Student: At flat band the silicon carries no charge. How can it contribute a capacitance?

Lecturer: Capacitance here is a derivative: the change of charge per change of voltage. Zero charge at a point doesn't imply zero slope there. Let me fix the premises so that the slope can be computed.

The p-type silicon fills x > 0, with the oxide interface at x = 0. Its acceptor density N_A is uniform and fully ionised, its permittivity is ε_s, and its temperature is T. Carriers obey Boltzmann statistics. The gate is an ideal metal, the insulator passes no current, and no charge in the oxide or at the interface changes with voltage. The potential ψ(x) is measured from the neutral bulk, so ψ → 0 and ψ′ → 0 as x → ∞. Its surface value is ψ_s = ψ(0), and flat band means ψ_s = 0. The elementary charge is q > 0, k is Boltzmann's constant, and capacitances and charges are per unit area.

Student: Where do both carrier types enter?

Lecturer: In the charge density. First let the voltage change so slowly that electrons and holes both stay in equilibrium with the bulk. With u = qψ/(kT),

p = p₀ e^(−u), n = n₀ e^(u).

Here p₀ and n₀ are the bulk densities. Bulk neutrality requires p₀ − n₀ = N_A. The charge density is therefore

ρ = q(p − n − N_A) = q[p₀(e^(−u) − 1) − n₀(e^(u) − 1)],

and Poisson's equation, ψ″ = −ρ/ε_s, becomes

ψ″ = (q/ε_s)[p₀(1 − e^(−u)) + n₀(e^(u) − 1)]. (1)

Student: Holes and electrons have opposite charges. Shouldn't the linearised equation contain p₀ − n₀?

Lecturer: Follow the changes, not the densities. To first order in u,

δp = −p₀u, δn = +n₀u.

A positive potential removes holes and adds electrons. Both changes make the charge more negative:

δρ = q(δp − δn) = −q(p₀ + n₀)u.

So the densities add. Substituting u = qψ/(kT) into Poisson's equation gives

ψ″ = ψ/L², L = √[ε_s kT / (q²(p₀ + n₀))]. (2)

The general solution is A e^(−x/L) + B e^(x/L). The bulk condition sets B = 0, and the surface value sets A = ψ_s. Hence ψ = ψ_s e^(−x/L).

Student: And the charge?

Lecturer: Integrate the charge density over the silicon:

Q_s = ∫₀^∞ ρ dx = −ε_s ∫₀^∞ ψ″ dx = ε_s ψ′(0) = −ε_s ψ_s/L.

The semiconductor capacitance is defined as C_s = −dQ_s/dψ_s, so at flat band

C_s = ε_s/L. (3)

Student: That looks like a plate capacitor of thickness L, yet the charge is spread out exponentially.

Lecturer: The length is the mean depth of the added charge. Since δρ is proportional to e^(−x/L), that mean depth is

∫₀^∞ x e^(−x/L) dx / ∫₀^∞ e^(−x/L) dx = L²/L = L.

Student: You discarded the nonlinear terms before differentiating. How do I know they don't alter the derivative?

Lecturer: Keep them and check. Multiply (1) by 2ψ′. The left side becomes the derivative of (ψ′)². Integrating from the bulk, where ψ and ψ′ vanish, gives

(ψ′)² = (2kT/ε_s) G(u), (4)

G(u) = p₀(e^(−u) + u − 1) + n₀(e^(u) − u − 1).

Both brackets are positive for u ≠ 0, so ψ′ can't vanish before ψ does. The potential thus moves monotonically towards zero, and ψ′ has the sign opposite to ψ.

Now expand the exponentials:

G(u) = (p₀ + n₀)u²/2 − (p₀ − n₀)u³/6 + O(u⁴).

Insert this in (4), take the root with the sign just found, and use Q_s = ε_s ψ′(0). With u_s = qψ_s/(kT) and r = (p₀ − n₀)/(p₀ + n₀),

−Q_s = (ε_s ψ_s/L)[1 − r u_s/6 + O(u_s²)].

Differentiation with respect to ψ_s gives

C_s = (ε_s/L)[1 − r u_s/3 + O(u_s²)]. (5)

At u_s = 0 this is ε_s/L, the value in (3). The discarded terms change the slope of C_s at flat band, but not its value there. Since p₀ > n₀ in p-type material, r is positive, and C_s rises as ψ_s goes negative, towards hole accumulation.

Student: I could have used the depletion approximation instead. Its width is W = √[2ε_s ψ_s/(qN_A)], which goes to zero at flat band. Then ε_s/W diverges, and the silicon drops out of the series capacitance.

Lecturer: That formula assumes that holes are absent throughout W. But p = p₀ e^(−u) tends to p₀ as u tends to zero. The assumption contradicts the hole density in precisely the limit you want, so the divergence comes from the approximation. Equation (5) retains the holes and gives a finite value.

Towards flat band, at the left of the plot, the depletion curve shoots up past ε_s/L, while the curve that retains the holes approaches that value. Plotted is C_s in units of ε_s/L against u_s, once from the full charge in (4) and once as ε_s/W. Both curves are for the limit of negligible electron density, n₀ → 0, where p₀ = N_A.

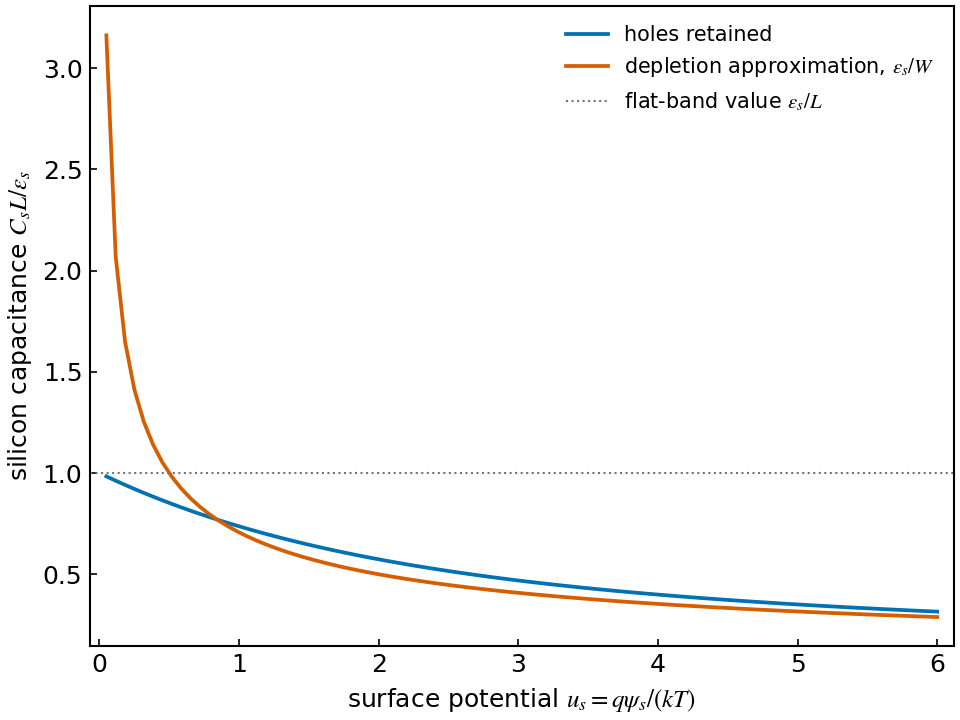

Student: Now add the oxide. Why in series, and not in parallel?

Lecturer: Because the same change of charge determines both voltage changes. Let V_G be the gate voltage relative to the silicon bulk and V_FB its value at flat band. Relative to flat band, the gate gains the charge −Q_s. The oxide voltage therefore changes by −Q_s/C_ox, where C_ox is the insulator capacitance. Adding the surface potential,

V_G − V_FB = ψ_s − Q_s/C_ox.

Fixed oxide charge and the work-function difference affect V_FB, but they don't vary during the measurement. Differentiate with respect to the added gate charge, −Q_s:

dV_G/d(−Q_s) = dψ_s/d(−Q_s) + 1/C_ox = 1/C_s + 1/C_ox.

The left side is the reciprocal of the total capacitance. At flat band, (3) gives

1/C_FB = 1/C_ox + L/ε_s. (6)

This is the flat-band capacitance with both carrier types in equilibrium.

Student: Suppose the test signal is too fast for the electrons. Does L then become the usual Debye length with N_A in it?

Lecturer: That takes two separate steps. Hold the stack at flat band and add a small alternating voltage. Assume that the holes still follow it in equilibrium with the bulk, while the electron density stays at n₀ everywhere. Then δn = 0 and

δρ = −q p₀u.

The steady potential is zero throughout the silicon, so ψ here is the alternating part alone. Poisson's equation again has the form of (2), with a new length:

L_p = √[ε_s kT/(q²p₀)].

The same integration gives C_s = ε_s/L_p. Freezing the electrons removes n₀ from the sum and leaves p₀.

Student: But p₀ isn't N_A.

Lecturer: Right, and that is the second step. Define the doping Debye length

L_D = √[ε_s kT/(q²N_A)].

Neutrality gives p₀ = N_A + n₀. For nonzero n₀ and N_A,

N_A < p₀ < p₀ + n₀, hence L < L_p < L_D.

To see when the lengths merge, use the equilibrium relation p₀n₀ = n_i², where n_i is the intrinsic density. Together with neutrality it gives p₀² − N_A p₀ − n_i² = 0. The positive root is

p₀ = N_A/2 + √(N_A²/4 + n_i²).

Since n₀ = p₀ − N_A,

p₀ + n₀ = √(N_A² + 4n_i²).

Therefore

L_D/L = (1 + 4n_i²/N_A²)^(1/4). (7)

In the extrinsic limit n_i/N_A → 0 this ratio tends to 1. Because L_p lies between L and L_D, it tends to the same length.

Student: Then in extrinsic material I get L_D whether or not the electrons follow?

Lecturer: Yes, at flat band and under these premises. The extrinsic condition alone takes L to L_D. Freezing the electrons alone takes L to L_p. The difference shows in the undoped limit, N_A → 0, where p₀ = n₀ = n_i. There L_p/L = √2, so freezing the electrons lowers C_s by the factor √2.

Student: Let's put in an HfO₂ stack. I don't have the permittivity of the HfO₂ layer.

Lecturer: You don't need it if the equivalent oxide thickness, EOT, of the whole insulator is given. By definition,

C_ox = κ_ref ε₀/EOT,

where ε₀ is the vacuum permittivity and κ_ref is the relative permittivity of the reference oxide. We take the assumed reference value κ_ref = 3.9. The stack has an EOT of 1 nm and sits on p-type silicon with N_A = 10¹⁷ cm⁻³ at 300 K. For the silicon, use the compiled static dielectric constant κ_s = 11.7 (300 K, Ioffe Institute), so ε_s = κ_s ε₀. The model also uses an assumed intrinsic density n_i = 10¹⁰ cm⁻³.

Student: First the carrier densities. The formula for p₀ gives n₀/p₀ = 1.0 × 10⁻¹⁴. The lengths are then

L = 12.9 nm,
L_p = 12.9 nm,
L_D = 12.9 nm.

They agree to the printed figures. So as long as the holes follow the signal in equilibrium with the bulk, it doesn't matter to this result, at that precision, whether the electrons follow it or stay frozen.

Lecturer: Good. Now the two capacitances.

Student: They are

C_ox = 0.0345 F/m²,
C_s = ε_s/L = 0.00801 F/m².

Equation (6) gives

C_FB = 0.00650 F/m², or C_FB/C_ox = 0.188.

I had expected the thin oxide to set the total.

Lecturer: Compare the two terms as thicknesses of reference oxide. Multiplying (6) by κ_ref ε₀ gives the total equivalent thickness

κ_ref ε₀/C_FB = EOT + κ_ref L/κ_s.

The insulator contributes 1 nm and the silicon 4.31 nm, for a total of 5.31 nm. The silicon term is the larger one, so in this model the silicon limits the flat-band capacitance more than the insulator does.